## Problem

Model copper acetate monohydrate as a crystal of identical, independent dimers, each made of two spins 1/2 with the Hamiltonian

$$H=J\,\mathbf S_1\cdot\mathbf S_2+g\mu_B B\,S_z,\qquad \mathbf S=\mathbf S_1+\mathbf S_2,\qquad J>0 .$$

The spin operators are dimensionless, $\mathbf S_i=\boldsymbol\sigma_i/2$, and $B$ is the applied field along $z$. The values $J/hc$ = 300 cm⁻¹ and $g$ = 2.2 (isotropic) are assumed, so all results are those of the model. The dimers are in thermal equilibrium. Entanglement refers to the two spins of one dimer at $B=0$.

**(a)** Find the density operator, its concurrence $C$, and the temperature $T_E$ at which the entanglement vanishes.

**(b)** Express $C$ through the magnetic susceptibility, and evaluate both at 150 K, 300 K and 450 K.

**(c)** Find the temperature of the susceptibility maximum and the concurrence there.

**(d)** A second crystal obeys the same model with the same $g$ and an unknown $J$. A made-up reading of its spin susceptibility at 300 K is 2.0 × 10⁻⁸ m³ per mole of dimers (SI). Find $C$ and $J$, and determine how the verdict on entanglement depends on $g$.

## Solution

### (a) The state and its concurrence

**Why the gap equals $J$.** Squaring the total spin gives $\mathbf S_1\cdot\mathbf S_2=\tfrac12\mathbf S^2-\tfrac34$. At zero field the singlet ($\mathbf S^2=0$) therefore lies at $-3J/4$, and the three triplet states ($\mathbf S^2=2$) lie at $J/4$. The gap is $J$ = 5.96 × 10⁻²¹ J, or $J/k_B$ = 432 K.

**Where the Werner form comes from.** With $x=J/k_BT$, the Gibbs populations of the singlet and of each triplet state are

$$p_s=\frac{e^x}{e^x+3},\qquad p_t=\frac{1}{e^x+3}.$$

The singlet projector is $P_s=(\mathbb 1-\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2)/4$. The equally populated triplet states enter through their projector $\mathbb 1-P_s$, so $\rho=p_sP_s+p_t(\mathbb 1-P_s)$. Collecting terms,

$$\rho=wP_s+(1-w)\frac{\mathbb 1}{4}=\frac{\mathbb 1-w\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{4},\qquad w=\frac{e^x-1}{e^x+3}. \tag{1}$$

This mixture of a singlet with the maximally mixed state is a Werner state. Its weight $w=p_s-p_t$ differs from the singlet population, because $\mathbb 1/4$ contains the singlet too: $p_s=(1+3w)/4$.

**Why the populations give the concurrence directly.** By Wootters' theorem, a state of two spins 1/2 has

$$C=\max(0,\lambda_1-\lambda_2-\lambda_3-\lambda_4),$$

where the $\lambda_i$ are the square roots of the eigenvalues of $\rho\tilde\rho$ in decreasing order. Here $\tilde\rho=(\sigma_y\otimes\sigma_y)\rho^*(\sigma_y\otimes\sigma_y)$, with the complex conjugate taken in the product basis of $\sigma_z$ eigenstates. A state with $C>0$ is entangled, meaning that it is not separable, that is, not a mixture of product states.

Since $\sigma_y\boldsymbol\sigma^*\sigma_y=-\boldsymbol\sigma$, the tilde operation reverses both spins and leaves $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ unchanged. Hence $\tilde\rho=\rho$, and the $\lambda_i$ are the populations themselves. The largest is $p_s$ because $J>0$, so

$$C=\max(0,\,p_s-3p_t)=\max\left(0,\frac{e^x-3}{e^x+3}\right). \tag{2}$$

The spins are entangled when the singlet outweighs the three triplet states together. This ends at $e^x=3$, that is, at

$T_E=J/(k_B\ln 3)$ = (432 K)/1.099 = **393 K**.

**What remains above $T_E$.** The correlation $\langle\mathbf S_1\cdot\mathbf S_2\rangle=-3w/4$ is nonzero at every finite temperature, but for $T\ge T_E$ product states can reproduce it. Mix with equal weights the six states in which spin 1 points along $\mathbf n=\pm\hat{\mathbf x},\pm\hat{\mathbf y},\pm\hat{\mathbf z}$ and spin 2 points the opposite way. The terms linear in $\mathbf n$ cancel, leaving

$$\rho_E=\frac16\sum_{\mathbf n}\frac{\mathbb 1+\mathbf n\cdot\boldsymbol\sigma}{2}\otimes\frac{\mathbb 1-\mathbf n\cdot\boldsymbol\sigma}{2}=\frac14\left(\mathbb 1-\frac13\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\right).$$

This is (1) at $w=1/3$, the value at $T_E$. At higher temperatures $0<w<1/3$, and $\rho=3w\rho_E+(1-3w)\mathbb 1/4$ is an explicit mixture of product states with positive weights.

### (b) The susceptibility as a witness

**Which susceptibility is meant.** Define $\chi=\partial m/\partial B$ at $B=0$, where $m$ is the mean moment of one dimer. Its unit is J/T². The SI susceptibility per mole of dimers is $\chi_{\rm mol}=\mu_0N_A\chi$, in m³/mol.

The Zeeman term commutes with the exchange term and shifts the triplet levels by $0$ and $\pm g\mu_BB$. With $b=g\mu_BB/k_BT$ and energies counted from the zero-field triplet, the partition function is $Z=e^x+1+2\cosh b$. From $m=k_BT\,\partial\ln Z/\partial B$,

$$\chi=\frac{(g\mu_B)^2}{k_BT}\left.\frac{\partial^2\ln Z}{\partial b^2}\right|_{b=0}=\frac{2(g\mu_B)^2}{k_BT\,(e^x+3)}. \tag{3}$$

**Why one field direction suffices.** The state (1) is rotationally invariant, so $\langle S_z^2\rangle=\langle\mathbf S^2\rangle/3$, with $\langle\mathbf S^2\rangle=6p_t$. Equation (3) thus reads

$$\chi=\frac{(g\mu_B)^2}{3k_BT}\,\langle\mathbf S^2\rangle .$$

The response along $z$ determines the full scalar product of the spins, through $\langle\mathbf S^2\rangle=\tfrac32+2\langle\mathbf S_1\cdot\mathbf S_2\rangle$.

**Why a small response proves entanglement.** In a product state $\langle\mathbf S_1\cdot\mathbf S_2\rangle=\langle\mathbf S_1\rangle\cdot\langle\mathbf S_2\rangle\ge-1/4$, since each mean spin has length at most 1/2. Expectation values are linear in $\rho$, so every separable state obeys the same bound, and with it $\langle\mathbf S^2\rangle\ge1$. A separable thermal state of this model must therefore have

$$\chi\ge\chi_{\rm sep}=\frac{(g\mu_B)^2}{3k_BT}.$$

A susceptibility below $\chi_{\rm sep}$ witnesses entanglement, and the test needs no value of $J$.

**Why the witness also measures $C$.** Normalisation gives $p_s-3p_t=1-6p_t$, and $6p_t=\chi/\chi_{\rm sep}$. Equation (2) becomes

$$\boxed{C=\max\left(0,\;1-\frac{3k_BT\chi}{(g\mu_B)^2}\right)} \tag{4}$$

The maximum with zero is needed: as $T\to\infty$, $\chi/\chi_{\rm sep}\to3/2$ and the second argument tends to $-1/2$.

**The units in one evaluation.** At 300 K, $k_BT$ = 4.14 × 10⁻²¹ J and $e^x+3$ = 7.22. With $g\mu_B$ = 2.04 × 10⁻²³ J/T, equation (3) gives

$\chi$ = 2 × (2.04 × 10⁻²³ J/T)² / (4.14 × 10⁻²¹ J × 7.22) = 2.79 × 10⁻²⁶ J/T².

The bound is $\chi_{\rm sep}$ = 3.35 × 10⁻²⁶ J/T². The ratio of the two is 0.832, so $C$ = **0.168**. Multiplication by $\mu_0N_A$ gives the molar values in the table.

| $T$ (K) | $x$ | $w$ | $\chi_{\rm mol}$ (m³/mol) | $\mu_0N_A\chi_{\rm sep}$ (m³/mol) | $C$ |
|---|---|---|---|---|---|
| 150 | 2.88 | 0.807 | 1.46 × 10⁻⁸ | 5.07 × 10⁻⁸ | 0.711 |
| 300 | 1.44 | 0.446 | 2.11 × 10⁻⁸ | 2.54 × 10⁻⁸ | 0.168 |
| 450 | 0.959 | 0.287 | 1.81 × 10⁻⁸ | 1.69 × 10⁻⁸ | 0 |

In the last row the susceptibility exceeds the bound and $w<1/3$, so the state is separable.

**Per dimer, not per ion.** A susceptibility per copper ion must be doubled before it enters (4). Inserting $\chi/2$ would yield $1-3/(e^x+3)>1/4$ and would falsely indicate entanglement above $T_E$.

### (c) The susceptibility maximum

**Why the peak is not the threshold.** At fixed $J$, equation (3) gives $\chi\propto x/(e^x+3)$. Its derivative vanishes where

$$(x-1)e^x=3 .$$

The left side increases for $x>0$, so there is a single root, $x_m$ = 1.604. It is a maximum, since $\chi$ is positive and vanishes for $x\to0$ and $x\to\infty$. The peak lies at $T_m=J/(k_Bx_m)$ = **269 K**, below $T_E$. Substituting $3=(x_m-1)e^{x_m}$ into (2) gives

$C(T_m)=(2-x_m)/x_m$ = **0.247**.

Both this value and the ratio $T_E/T_m=x_m/\ln3$ = 1.46 are independent of $J$ and $g$.

The susceptibility crosses the separable bound at $T_E$ = 393 K, when it is already falling from its broad maximum at $T_m$ = 269 K. The figure shows $\chi_{\rm mol}$ from (3) and the bound $\mu_0N_A\chi_{\rm sep}$ against temperature for $J/hc$ = 300 cm⁻¹ and $g$ = 2.2. Below $T_E$ the gap between the curves, divided by the bound, is the concurrence (4); above $T_E$ the susceptibility exceeds the bound and the state is separable.

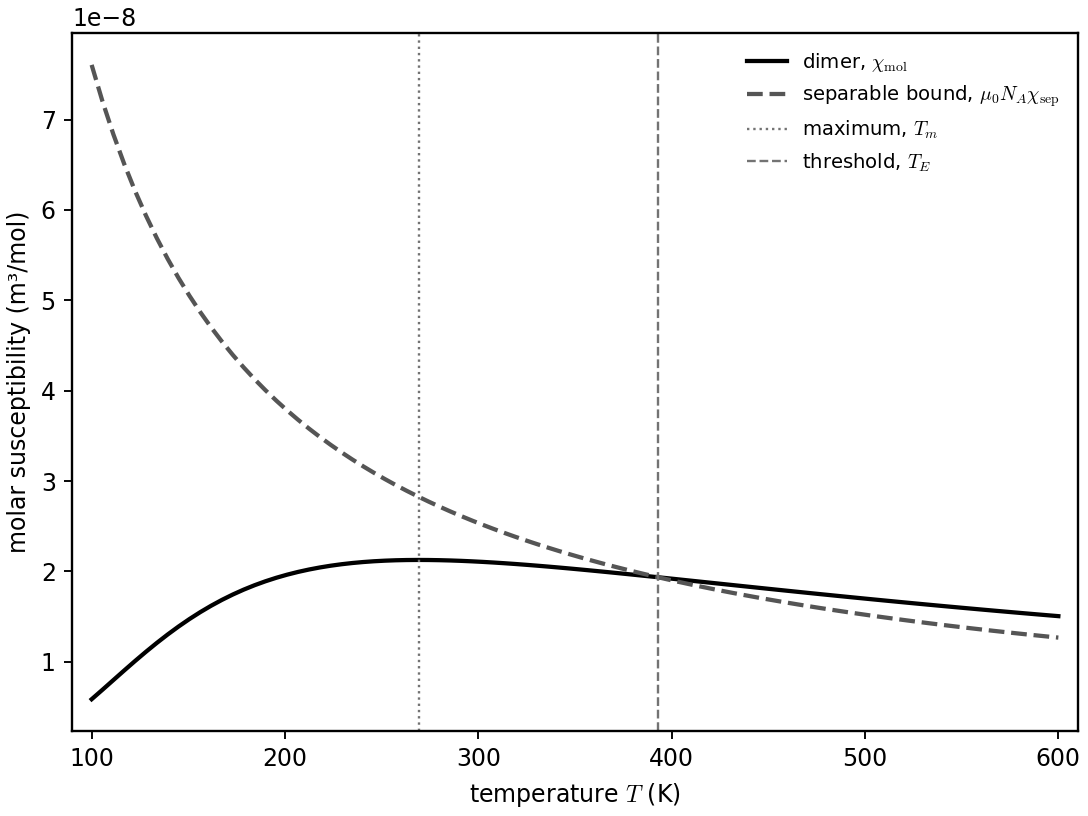

### (d) From a reading to the state

**The concurrence comes before the coupling.** Dividing the reading by the molar bound at 300 K gives

$r=\chi/\chi_{\rm sep}$ = (2.0 × 10⁻⁸ m³/mol)/(2.54 × 10⁻⁸ m³/mol) = 0.789.

Since $r<1$, the spins are entangled, with $C=1-r$ = **0.211**. Inverting $r=6/(e^x+3)$ gives $J=k_BT\ln(6/r-3)$, so $J/hc$ = **318 cm⁻¹**.

**The witness still needs $g$.** The bound scales as $g^2$. Analysing the same reading with another value $g'$ replaces $r$ by $r(g/g')^2$. For $g'=2$ the inferred concurrence falls to 0.045. The reading certifies entanglement for $g'>g\sqrt r$ = **1.95**.